# Auger recombination with a bent band

In a direct-gap semiconductor, an electron recombines with a heavy hole and gives the energy to a second electron. The figure shows a band model of this process without phonons. The coloured curves are two versions of the fast final electron, with energy measured from the conduction-band edge. The black curve is the gap $E_g$ plus the least kinetic energy that the three slow initial carriers (two electrons, one hole) can have if their wave vectors add up to $k$.

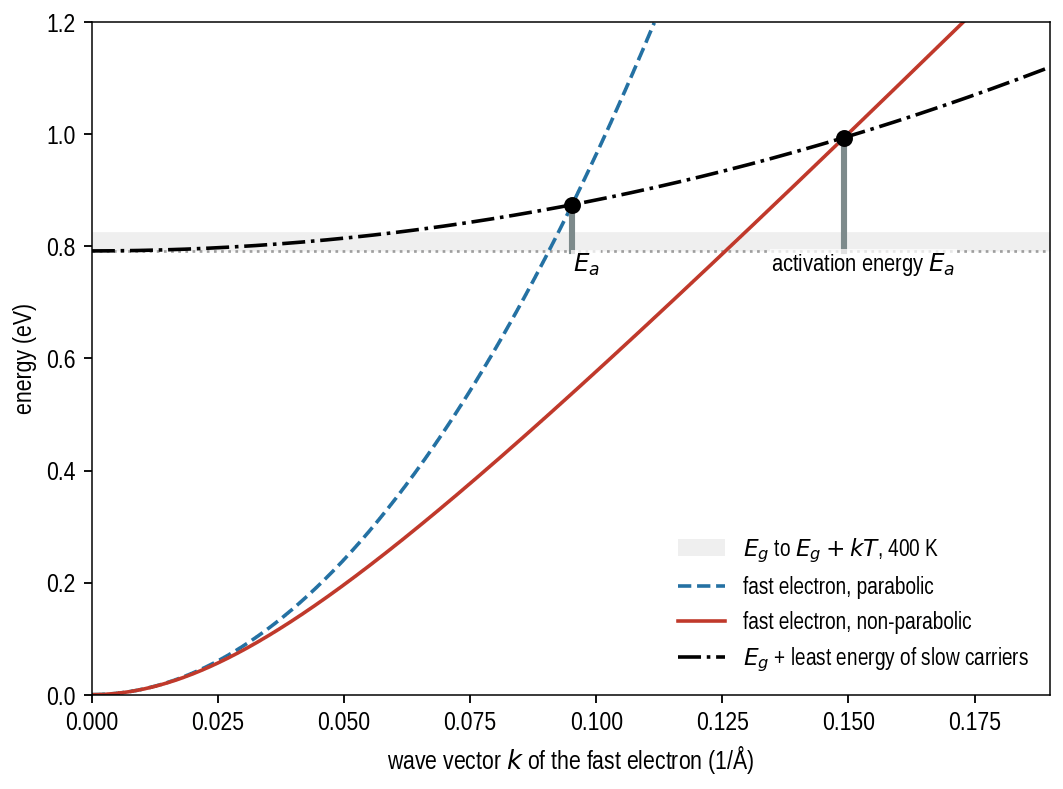

## Exercise

Use $\hbar^2/2m_0 = 3.81$ eV Å², with $m_0$ the free-electron mass. The slow carriers have parabolic bands.

**(a)** A student says: "The two black dots lie at similar energies, so the choice of band shape hardly matters for the Auger rate." Test this at 400 K ($k_BT = 0.0345$ eV), for non-degenerate carriers at fixed densities and equal prefactors.

**(b)** Why does the band shape shift the dot in the direction it does?

**(c)** No hole band is drawn. Find the heavy-hole mass all the same.

## Solution

**(a)** The dots lie at about 0.87 and 0.99 eV, only 14 % apart. But the rate goes as $\exp(-E_a/k_BT)$, where $E_a$ is the height of a dot above the dotted line at $E_g$, not above zero. The grey bars give about 0.08 and 0.20 eV. The ratio of the rates is

$$\exp\left(\frac{0.20-0.08}{0.0345}\right)=\exp(3.48)\approx 32 .$$

The non-parabolic band slows the process about thirtyfold. An error of 0.01 eV in the difference changes this factor by about a third, so the student is wrong in any case.

**(b)** At equal energy the red curve lies to the right of the blue one: the non-parabolic electron carries more momentum. The slow carriers must bring that momentum with them, and this costs kinetic energy that grows as $k^2$. The horizontal positions of the dots confirm it: $(0.149/0.095)^2 \approx 2.5$, the same as $0.20/0.08$.

**(c)** At fixed total momentum, the kinetic energy is least when all three carriers share one velocity. They then act as one particle of mass $M = 2m_e + m_h$ (in units of $m_0$), and the black curve rises by $3.81\,k^2/M$. At the right edge, $k = 0.19$ Å⁻¹, it has risen from 0.79 to 1.12 eV:

$$M=\frac{3.81\times 0.19^2}{0.33}\approx 0.42 .$$

The slow electrons need the band-edge mass, which the blue parabola keeps at every $k$. At $k = 0.100$ Å⁻¹ it reads about 0.96 eV, so $m_e = 0.0381/0.96 \approx 0.040$. Hence

$$m_h \approx 0.42 - 2\times 0.040 = 0.34 .$$

Reading the red curve at that $k$ would give a mass of about 0.066, which is wrong for electrons near the edge.

**A limit of the model:** in the real crystal, the L valleys lie below the non-parabolic threshold, so the fast electron may not stay in the valley drawn here.